\section{Response of the footprint correction to changes of beam and sample}

At grazing incidence part of an X-ray beam can miss the sample. The reflected power then has to be divided by the collected fraction $F$, the fraction of the incident power that lands on the surface, before it gives a reflectivity. This division is the footprint correction.

\subsection*{Question}

A wafer of diameter $D=300$~mm lies centred in a uniform beam of width $w=0.05$~mm. Predict the sign and size of the change in $F$, at one angle where the beam overfills the wafer and at one where it does not, for each of the following changes made singly. Treat changes 2 to 6 for both beam profiles.
\begin{enumerate}
\item The uniform profile is replaced by a Gaussian of the same rms width.
\item The beam width is doubled.
\item The wafer is moved sideways, out of the plane of incidence, by $y=120$~mm.
\item The true angle exceeds the angle reading by $\Delta\theta=0.010$~mrad.
\item The wafer is raised along its normal by $d=0.005$~mm, or by $d=0.02$~mm.
\item The wafer is slid along its surface, in the plane of incidence, by $a=100$~mm.
\end{enumerate}

\subsection*{Premises and the collected fraction}

The beam is a bundle of parallel rays whose powers add. It is treated as a thin sheet in the plane of incidence, so that all rays see the same chord of the wafer, of length $L$; for the chord through the centre, $L=D$. The surface is flat and has the same reflectivity $R(\theta)$ at every point, with the grazing angle $\theta$ measured from the surface. The detector receives all reflected rays and none of the rays that miss the top surface. The rotation axis is perpendicular to the plane of incidence and intersects the beam axis.

Let $z$ be the distance from the beam axis, measured perpendicular to the rays in the plane of incidence. The power between $z$ and $z+dz$ is $P_0\,p(z)\,dz$, where the profile $p$ has unit area, is even in $z$ and does not increase with $|z|$. A surface point displaced from the rotation axis by $\xi$ downstream along the surface and by $d$ along the outward normal has $z=\xi\sin\theta+d\cos\theta$. A chord with its midpoint at $\xi=a$ therefore cuts out of the beam a window of width $h$ and centre $\delta$,
\begin{equation}
h=L\sin\theta,\qquad \delta=a\sin\theta+d\cos\theta ,
\label{eq:window}
\end{equation}
and the reflected power is
\begin{equation}
P_r=P_0\,R(\theta)\,F,\qquad F=\int_{\delta-h/2}^{\delta+h/2}p(z)\,dz .
\label{eq:F}
\end{equation}
We express each response as
\begin{equation}
\varepsilon=\frac{F'}{F}-1 ,
\end{equation}
where $F'$ is the fraction after the change. If the data are still divided by the old $F$, the inferred reflectivity is $RF'/F$, so $\varepsilon$ is also the relative error of the reflectivity at the true angle.

For a centred sample $\delta=0$. A uniform beam has $p=1/w$ for $|z|<w/2$ and $p=0$ outside, which for $w<L$ gives
\begin{equation}
F_U=\begin{cases} L\sin\theta/w, & \theta<\theta_f,\\ 1, & \theta\ge\theta_f,\end{cases}
\qquad \theta_f=\arcsin\frac{w}{L}.
\label{eq:U}
\end{equation}
Below $\theta_f$ the footprint $w/\sin\theta$ is longer than the sample, and the beam overfills it. A Gaussian beam of rms width $s$ has $p=\exp(-z^2/2s^2)/(\sqrt{2\pi}\,s)$, and the substitution $t=z/(\sqrt2\,s)$ in Eq.~\eqref{eq:F} gives
\begin{equation}
F_G=\operatorname{erf}u,\qquad u=\frac{L\sin\theta}{2\sqrt2\,s}.
\label{eq:G}
\end{equation}
The variance of the uniform profile is $w^2/12$. Equal rms widths thus mean $s=w/\sqrt{12}=0.0144$~mm, and with the filling ratio $x=h/w$ we have $F_U=\min(x,1)$ and $u=\sqrt{3/2}\,x$.

For the centred wafer $\theta_f=0.167$~mrad. We choose two working points: A, with $x=1/2$ and $\theta=0.0833$~mrad, where the uniform beam overfills the wafer, and B, with $x=3/2$ and $\theta=0.250$~mrad, where it does not.

\subsection*{Two rules for prediction}

The first rule concerns the width of the window. Widening a centred window by $dh$ adds a strip of width $dh/2$ at each edge, so $dF=p(h/2)\,dh$. The logarithmic sensitivity is
\begin{equation}
S=\frac{\partial\ln F}{\partial\ln h}=\frac{h\,p(h/2)}{F}.
\label{eq:S}
\end{equation}
This is the profile at the edge of the window divided by its mean over the window, and hence $0\le S\le1$. For either profile $F$ depends on $L$, $\theta$ and $w$ through $x$, so that
\begin{equation}
d\ln F=S\,\bigl(d\ln L+\cot\theta\,d\theta-d\ln w\bigr).
\label{eq:rule}
\end{equation}
The uniform beam has $S=1$ below $\theta_f$ and $S=0$ above it. For the Gaussian,
\begin{equation}
S=\frac{2u\,e^{-u^2}}{\sqrt\pi\,\operatorname{erf}u},\qquad
\frac1S=\int_0^1 e^{u^2(1-t^2)}\,dt ,
\label{eq:SG}
\end{equation}
which gives $S=0.774$ at A and $S=0.0716$ at B. The integral shows that $S$ falls steadily from 1 as $u$ grows. If $x$ is multiplied by a factor $k<1$, the sensitivity along the way therefore lies between its starting value $S$ and 1. Integration of Eq.~\eqref{eq:rule} then brackets the Gaussian response:
\begin{equation}
k<\frac{F_G'}{F_G}<k^{S}.
\label{eq:bracket}
\end{equation}

The second rule concerns the position of the window. From Eq.~\eqref{eq:F},
\begin{equation}
\frac{\partial F}{\partial\delta}=p(\delta+h/2)-p(\delta-h/2).
\label{eq:shift}
\end{equation}
For $\delta>0$ the first argument is farther from the axis than the second, so the derivative is zero or negative. Since $F$ is even in $\delta$, a displacement of either sign cannot raise the collected fraction.

\subsection*{1. A Gaussian in place of the uniform profile}

\emph{Reasoning.} A narrow window samples the peak of the profile. The Gaussian peak is $\sqrt{6/\pi}/w$, higher than the uniform value $1/w$ by $38.2\%$. The response is therefore positive at small angles, and this figure bounds it from above. A window wider than $w$ takes in the whole uniform beam but misses the Gaussian tails, so the response at B is negative.

\emph{Calculation.} Equation~\eqref{eq:G} gives $F_G=0.614$ at A, against $F_U=1/2$, and $F_G=0.991$ at B, against $F_U=1$. The responses are $+22.7\%$ and $-0.937\%$. On $0\le x\le1$ the difference $F_G-F_U$ is concave, starts from zero with positive slope and ends negative, because $F_G=0.917$ at $\theta_f$. It thus changes sign once, at the root of $\operatorname{erf}(\sqrt{3/2}\,x)=x$, which is $x=0.867$, or $\theta=0.144$~mrad.

\subsection*{2. A beam twice as wide}

\emph{Reasoning.} The same window now cuts a smaller share out of the beam: $k=1/2$. The uniform beam loses half of its collected fraction at A. At B the first part of the widening costs nothing, because the beam still fits into the window, so the loss is less than half. For the Gaussian, Eq.~\eqref{eq:bracket} predicts a loss of less than half but more than $41.5\%$ at A and more than $4.84\%$ at B.

\emph{Calculation.} The threshold moves to $\theta_f=0.333$~mrad. The uniform fraction falls from $1/2$ to $1/4$ at A and from 1 to $3/4$ at B. The Gaussian fraction becomes $\operatorname{erf}(u/2)$, a loss of $45.4\%$ at A and $18.6\%$ at B.

At fixed $P_0$ these are also the losses of signal. If instead the irradiance on the beam axis is held fixed, $P_0$ doubles and the signal is multiplied by $2F'/F$. This factor is 1 at A and $3/2$ at B for the uniform beam, and $1.09$ and $1.63$ for the Gaussian. The signal can thus rise while the collected fraction falls.

\subsection*{3. A chord away from the centre}

\emph{Reasoning.} A sideways displacement keeps the midpoint of the chord on the rotation axis but shortens the chord to
\begin{equation}
L=2\sqrt{D^2/4-y^2}.
\end{equation}
By Eq.~\eqref{eq:rule} this acts like a wider beam. Since $\ln(L/D)=-2y^2/D^2+O(y^4)$, the loss begins in second order in $y$. The given displacement leaves $L=180$~mm, so $k=3/5$. The uniform beam loses $2/5$ of its fraction at A and less at B. The Gaussian loses less than $2/5$, but more than $32.7\%$ at A and more than $3.59\%$ at B.

\emph{Calculation.} The threshold moves to $\theta_f=0.278$~mrad, which lies above B. The uniform fractions become $0.30$ at A and $0.90$ at B. Point B stays fully collected as long as $L\ge2D/3$, that is, for $|y|\le\sqrt5\,D/6=112$~mm. The Gaussian losses are $35.3\%$ at A and $11.1\%$ at B.

\subsection*{4. An offset of the angle}

\emph{Reasoning.} A larger angle widens the window, so the response is positive or zero. To first order Eq.~\eqref{eq:rule} gives
\begin{equation}
\varepsilon\simeq S\cot\theta\;\Delta\theta .
\end{equation}
For the uniform beam this predicts $+12.0\%$ at A and zero at B. For the Gaussian it predicts $+9.29\%$ at A and $+0.286\%$ at B, where both $S$ and $\cot\theta$ are smaller. The Gaussian figures are upper bounds: $F_G$ is an increasing concave function of $h$, and $h$ is concave in $\theta$, so $F_G(\theta)$ lies below its tangent.

\emph{Calculation.} Equations~\eqref{eq:U} and \eqref{eq:G} at $\theta+\Delta\theta$ give $+12.0\%$ and zero for the uniform beam, and $+8.87\%$ and $+0.251\%$ for the Gaussian.

\subsection*{5. A height error}

\emph{Reasoning.} The window keeps its width and moves by $\delta=d\cos\theta$, so the response is negative or zero. For the uniform beam nothing changes until an edge of the window crosses an edge of the beam, which happens at $|\delta|=|w-h|/2$. At both A and B this margin is $w/4=0.0125$~mm. The smaller height error lies within it and has no effect. The larger one exceeds it and removes the fraction $(\delta-w/4)/w$ of the incident power. At $\theta_f$ the margin is zero, and any height error causes a loss.

The Gaussian has no such margin. Differentiating Eq.~\eqref{eq:shift} and using $dp/dz=-zp/s^2$ gives $\partial^2F/\partial\delta^2=-h\,p(h/2)/s^2$ at $\delta=0$. With Eq.~\eqref{eq:S},
\begin{equation}
\varepsilon=-\frac{S\,\delta^2}{2s^2}+O(\delta^4).
\label{eq:quad}
\end{equation}
For the smaller height error this predicts $-4.64\%$ at A and $-0.430\%$ at B.

\emph{Calculation.} For a displaced window, Eq.~\eqref{eq:F} gives
\begin{equation}
F_U=\frac1w\max\Bigl[0,\ \min\Bigl(h,\ w,\ \frac{h+w}{2}-|\delta|\Bigr)\Bigr],
\label{eq:Ud}
\end{equation}
\begin{equation}
F_G=\frac12\Bigl[\operatorname{erf}\frac{h/2+\delta}{\sqrt2\,s}+\operatorname{erf}\frac{h/2-\delta}{\sqrt2\,s}\Bigr].
\label{eq:Gd}
\end{equation}
At $d=0.005$~mm the uniform fraction is unchanged, and the Gaussian responses are $-4.54\%$ at A and $-0.446\%$ at B. At $d=0.02$~mm the uniform fraction drops to $0.35$ at A and $0.85$ at B, and the Gaussian responses are $-52.8\%$ and $-10.4\%$. For this larger error the Gaussian beam suffers the greater relative loss at A and the uniform beam at B.

\subsection*{6. A slide along the surface}

\emph{Reasoning.} The window now moves by $\delta=a\sin\theta$, which for the given slide is $h/3$. At A this is $w/6$, within the margin $w/4$, so the uniform fraction is unchanged. At B it is $w/2$, which exceeds the margin by $w/4$, so a quarter of the beam is lost. For the Gaussian at A, Eq.~\eqref{eq:quad} predicts $-12.9\%$.

\emph{Calculation.} For $0<a<L/2$ and $d=0$, Eq.~\eqref{eq:Ud} becomes
\begin{equation}
F_U=\begin{cases}
L\sin\theta/w, & \theta\le\theta_1,\\
\tfrac12+(L-2a)\sin\theta/(2w), & \theta_1\le\theta\le\theta_2,\\
1, & \theta\ge\theta_2,
\end{cases}
\end{equation}
with $\sin\theta_1=w/(L+2a)$ and $\sin\theta_2=w/(L-2a)$. The single threshold splits in two, because the footprint withdraws from the far edge of the wafer at $\theta_1=0.100$~mrad and from the near edge at $\theta_2=0.500$~mrad. Point A lies below $\theta_1$, and B lies between the two thresholds, with $F_U=3/4$. Equation~\eqref{eq:Gd} gives Gaussian responses of $-12.1\%$ at A and $-18.6\%$ at B. For both profiles the slide costs more at B than at A, whereas the larger height error costs more at A.

\subsection*{Comparison of the responses}

The table lists $\varepsilon$ in percent, each entry referred to the centred wafer in the beam of the same profile.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Change & Uniform, A & Uniform, B & Gaussian, A & Gaussian, B\\
\hline
Width doubled & $-50$ & $-25$ & $-45.4$ & $-18.6$\\
Shorter chord & $-40$ & $-10$ & $-35.3$ & $-11.1$\\
Angle offset & $+12.0$ & $0$ & $+8.87$ & $+0.251$\\
Height 0.005~mm & $0$ & $0$ & $-4.54$ & $-0.446$\\
Height 0.02~mm & $-30.0$ & $-15.0$ & $-52.8$ & $-10.4$\\
Slide & $0$ & $-25$ & $-12.1$ & $-18.6$\\
\hline
\end{tabular}
\end{center}

The two ends of an angular scan separate the changes further. As $\theta\to0$ the window of Eq.~\eqref{eq:window} shrinks onto $z=d$, so that, for $p$ continuous at $d$,
\begin{equation}
\lim_{\theta\to0}\frac{F}{\theta}=L\,p(d).
\end{equation}
The initial slope responds to the profile, the beam width and the chord, and it is independent of the slide. In the Gaussian beam a height error multiplies it by $\exp(-d^2/2s^2)$, which is $0.942$ and $0.383$ for the two given heights.

At the other end, Eq.~\eqref{eq:Ud} shows that the uniform beam is fully collected when $h\ge w+2|\delta|$. Among changes 2 to 6 the slide requires the largest angle to meet this condition. Above $0.500$~mrad, none of them, made singly, alters the collected fraction of the uniform beam.

The wider beam and the shorter chord lower the initial slope of $F_U(\theta)$, whereas the raised and the slid wafer follow the centred curve at first and then bend away from it, the slid wafer being the last to reach full collection. The curves show Eq.~\eqref{eq:Ud} for $D=300$~mm and $w=0.05$~mm, first for the centred wafer and then with one change each: the width doubled, $y=120$~mm, $d=0.02$~mm or $a=100$~mm. The vertical lines mark the working points A and B.

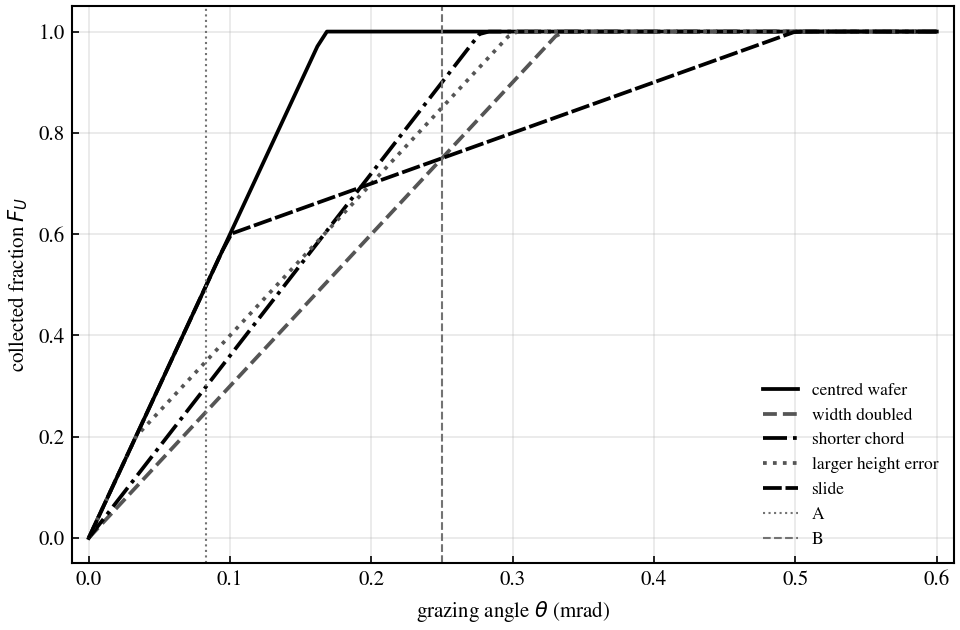

